\section*{Comments on the photoemission line of a small polaron}

\paragraph{To ``one electron, one site, one mode''.}
An electron occupies a single localized orbital whose hopping to other sites is zero. It couples linearly to one harmonic mode of angular frequency $\omega$, and this frequency does not depend on the occupation $n=0,1$. With $[b,b^\dagger]=1$, real $g>0$, and the zero-point energy omitted because it is common to both occupations,
\begin{equation}
H=\varepsilon_f n+\hbar\omega\, b^\dagger b+g\hbar\omega\, n\,(b+b^\dagger).
\label{eq:H}
\end{equation}
Write $H_0$ for $n=0$ and $H_1$ for $n=1$. The bare energy $\varepsilon_f$ belongs to the undistorted lattice, $\langle b+b^\dagger\rangle=0$. The shifted operator $a=b+g$ obeys $[a,a^\dagger]=1$, and $a^\dagger a=b^\dagger b+g(b+b^\dagger)+g^2$. Hence
\begin{equation}
H_1=\varepsilon_f-E_p+\hbar\omega\, a^\dagger a,\qquad E_p=g^2\hbar\omega .
\label{eq:H1}
\end{equation}
The eigenstates $|\tilde m\rangle$ of $a^\dagger a$ have energies $E_m=\varepsilon_f-E_p+m\hbar\omega$, with $m=0,1,2,\dots$ The states $|l\rangle$ of the empty site have energies $l\hbar\omega$.

\paragraph{To ``the spectrum is''.}
A photon of energy $E_\gamma$ removes the electron, which leaves with kinetic energy $K$. Energy conservation reads $E_\gamma+E_m=l\hbar\omega+K$, with the vacuum level as zero of the electron energy. The spectrum is plotted against
\begin{equation}
\varepsilon=K-E_\gamma=E_m-l\hbar\omega ,
\end{equation}
so a deeper level lies at lower $\varepsilon$. Two premises fix the intensities. The outgoing electron does not interact with the mode, and the optical matrix element is constant over the line and independent of the mode coordinate. If the mode is in thermal equilibrium while the orbital is occupied, the normalized spectrum is
\begin{equation}
A(\varepsilon)=\sum_{m,l}p_m\,|\langle l|\tilde m\rangle|^2\,\delta(\varepsilon-E_m+l\hbar\omega),\qquad
p_m=(1-e^{-\hbar\omega/k_BT})\,e^{-m\hbar\omega/k_BT}.
\label{eq:A}
\end{equation}
Its total weight is 1, because the $|l\rangle$ are complete and the $p_m$ sum to 1.

\paragraph{To ``the weights are Poissonian''.}
At $T=0$ only $m=0$ contributes. From $a|\tilde 0\rangle=0$ follows $b|\tilde 0\rangle=-g|\tilde 0\rangle$. Take the component along $\langle l|$ and use $\langle l|b=\sqrt{l+1}\,\langle l+1|$. With $c_l=\langle l|\tilde 0\rangle$,
\begin{equation}
\sqrt{l+1}\;c_{l+1}=-g\,c_l\quad\Rightarrow\quad c_l=\frac{(-g)^l}{\sqrt{l!}}\,c_0 .
\end{equation}
Normalization gives $|c_0|^2\sum_l g^{2l}/l!=|c_0|^2e^{g^2}=1$. Therefore
\begin{equation}
A(\varepsilon)=\sum_{l=0}^{\infty}P_l\,\delta(\varepsilon-\varepsilon_f+E_p+l\hbar\omega),\qquad
P_l=e^{-g^2}\frac{g^{2l}}{l!}.
\label{eq:P}
\end{equation}
With $\varepsilon_f$ as zero of energy the lines stand at $-E_p-l\hbar\omega$. Since $P_{l+1}/P_l=g^2/(l+1)$, the weights rise as long as $l+1<g^2$. For non-integer $g^2$ the strongest line is the one whose $l$ is the integer part of $g^2$.

\paragraph{To ``the centroid lies at twice the polaron energy''.}
The mean of $l$ is
\begin{equation}
\sum_l l\,P_l=g^2e^{-g^2}\sum_{l\ge1}\frac{g^{2(l-1)}}{(l-1)!}=g^2 ,
\end{equation}
so the centroid is $\varepsilon_f-E_p-g^2\hbar\omega=\varepsilon_f-2E_p$. The two shifts have different origins. The first $E_p$ is the energy by which relaxation lowers the occupied state. The second is the mean energy left in the lattice when the electron has gone but the distortion remains, $\langle\tilde 0|H_0|\tilde 0\rangle=\hbar\omega g^2=E_p$.

\paragraph{To ``at finite temperature the line broadens''.}
The first two moments of (\ref{eq:A}) need no overlaps. Because $E_m|\tilde m\rangle=H_1|\tilde m\rangle$,
\begin{equation}
(E_m-H_0)|\tilde m\rangle=V|\tilde m\rangle,\qquad
V=H_1-H_0=\varepsilon_f-2E_p+g\hbar\omega\,(a+a^\dagger),
\label{eq:V}
\end{equation}
where $b+b^\dagger=a+a^\dagger-2g$ was inserted. Summing over $l$ by completeness, the first moment is $\sum_m p_m\langle\tilde m|V|\tilde m\rangle$. The second is the averaged squared norm of $(E_m-H_0)|\tilde m\rangle$, that is, $\sum_m p_m\langle\tilde m|V^2|\tilde m\rangle$. The diagonal elements of $a+a^\dagger$ vanish, so the centroid is
\begin{equation}
\bar\varepsilon=\varepsilon_f-2E_p\quad\text{at every } T .
\label{eq:cen}
\end{equation}
In $(a+a^\dagger)^2$ the terms $a^2$ and $a^{\dagger2}$ have no diagonal elements, and the rest gives $2m+1$. With $\bar m=\sum_m m\,p_m=1/(e^{\hbar\omega/k_BT}-1)$,
\begin{equation}
\sigma^2=g^2(\hbar\omega)^2(2\bar m+1)=g^2(\hbar\omega)^2\coth\frac{\hbar\omega}{2k_BT}.
\label{eq:var}
\end{equation}
For $T\to0$ this becomes $E_p\hbar\omega$, the Poisson value. Since $y\coth y\to1$ for $y\to0$, the ratio of $\sigma^2$ to $2E_pk_BT$ tends to 1 when $k_BT/\hbar\omega\to\infty$.

\paragraph{To ``the line is the distribution of the vertical energy''.}
This holds for the first two moments, as just shown, but fails for the third. At $T=0$,
\begin{equation}
\ln\sum_l P_l\,e^{sl}=g^2(e^s-1).
\end{equation}
The second and third derivatives at $s=0$ are the second and third central moments of $l$, and both equal $g^2$. As $\varepsilon$ falls by $\hbar\omega$ per quantum, the third central moment of the line is $-g^2(\hbar\omega)^3$: the line is skewed towards low $\varepsilon$. The operator $V$ gives zero instead, because $(a+a^\dagger)^3$ changes $m$ by an odd number. The difference arises because $H_0$ and $H_1$ do not commute.

\paragraph{To ``a photohole does not shift the centroid''.}
Now the initial state is a filled band of spinless electrons on $N$ equivalent sites $j$, with band energies $\varepsilon_k$ and hopping of any size. The lattice is undistorted when the band is full, so the coupling contains the hole number $h_j=1-n_j$:
\begin{equation}
H'=\sum_k\varepsilon_k c_k^\dagger c_k+\hbar\omega\sum_j b_j^\dagger b_j-g\hbar\omega\sum_j h_j\,(b_j+b_j^\dagger).
\end{equation}
The filled band $|F\rangle$ with phonon numbers $\{m_j\}$ is an eigenstate, since $h_j|F\rangle=0$. Call its energy $E_i$. Removing the electron $k$ gives
\begin{equation}
(E_i-H')\,c_k|F,\{m_j\}\rangle=\Big[\varepsilon_k+g\hbar\omega\sum_j h_j\,(b_j+b_j^\dagger)\Big]c_k|F,\{m_j\}\rangle .
\end{equation}
The first moment is the overlap of this vector with $c_k|F,\{m_j\}\rangle$. The diagonal elements of $b_j+b_j^\dagger$ vanish, so the centroid is $\varepsilon_k$. In the squared norm the cross term vanishes too. With one hole present $h_ih_j=\delta_{ij}h_j$, and $\langle h_j\rangle=1/N$. The thermal average therefore gives the variance (\ref{eq:var}) again.

For zero hopping, $\varepsilon_k=\varepsilon_v$, the ladder itself shows the contrast. Completing the square with $b-g$ on the site of the hole gives final energies lowered by $E_p$, hence lines at $\varepsilon_v+E_p-l\hbar\omega$. At $T=0$ the initial state obeys $(b-g)|0\rangle=-g|0\rangle$, so the recursion above returns the same $P_l$. The photohole ladder starts $E_p$ above the bare energy, and the polaron ladder starts $E_p$ below it.

\paragraph{To ``for example, the Ce 4f gap state in CeO$_{2-x}$''.}
Let the orbital be a Ce 4f orbital holding one electron, and count energies from the O 2p band edge. This moves $\varepsilon$ and $\varepsilon_f$ alike. The model places $\varepsilon_f$ at the compiled O 2p to Ce 4f gap of CeO$_2$, 3 eV (Tran 2019). Its mode is given the compiled LO wavenumber of CeO$_2$, 595 cm$^{-1}$ (SRNL-STI-2020-00011). Both assignments are assumptions of the model, and $E_p=0.6$ eV is an assumed parameter. Then
\begin{equation}
\hbar\omega=73.8\ \mathrm{meV},\qquad g^2=\frac{E_p}{\hbar\omega}=8.13.
\end{equation}
The zero-phonon line lies at $\varepsilon_f-E_p=2.40$ eV above the O 2p edge and at $T=0$ carries 0.0294\,\% of the weight. The strongest line at $T=0$ is $l=8$, with 13.9\,\%. By (\ref{eq:cen}) and (\ref{eq:var}), at $T=300$ K,
\begin{equation}
\bar\varepsilon=1.80\ \mathrm{eV},\qquad \sigma=0.223\ \mathrm{eV},
\end{equation}
against $\sigma=0.210$ eV at $T=0$. In this model, taking the centroid for the zero-phonon removal energy would place that energy too low by $E_p=0.6$ eV.

How much of the photoemission weight lies near the zero-phonon line? The points show the weights $P_l$ at $T=0$ against the line positions, for $E_p=0.6$ eV and $\hbar\omega=73.8$ meV; the curve joining them is only a guide to the eye. The weight gathers around the centroid, while the zero-phonon line, at the upper end of the ladder, hardly rises above zero.

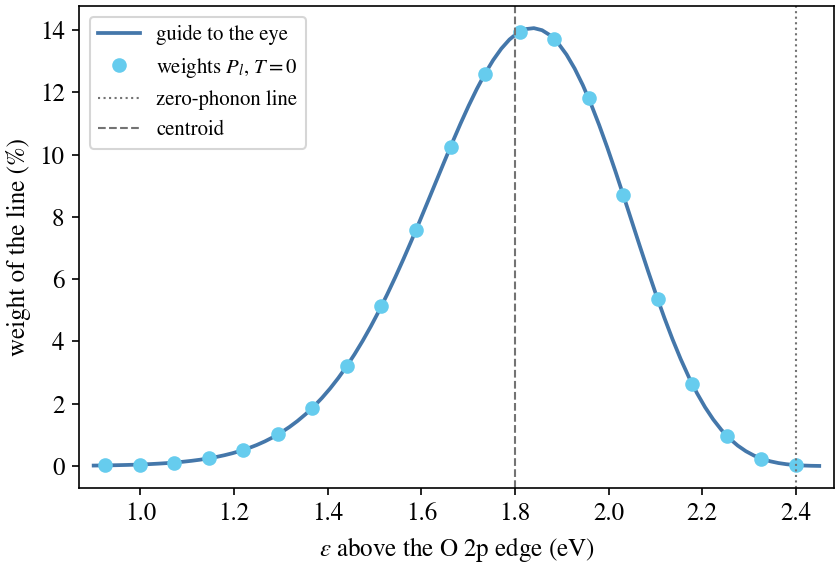

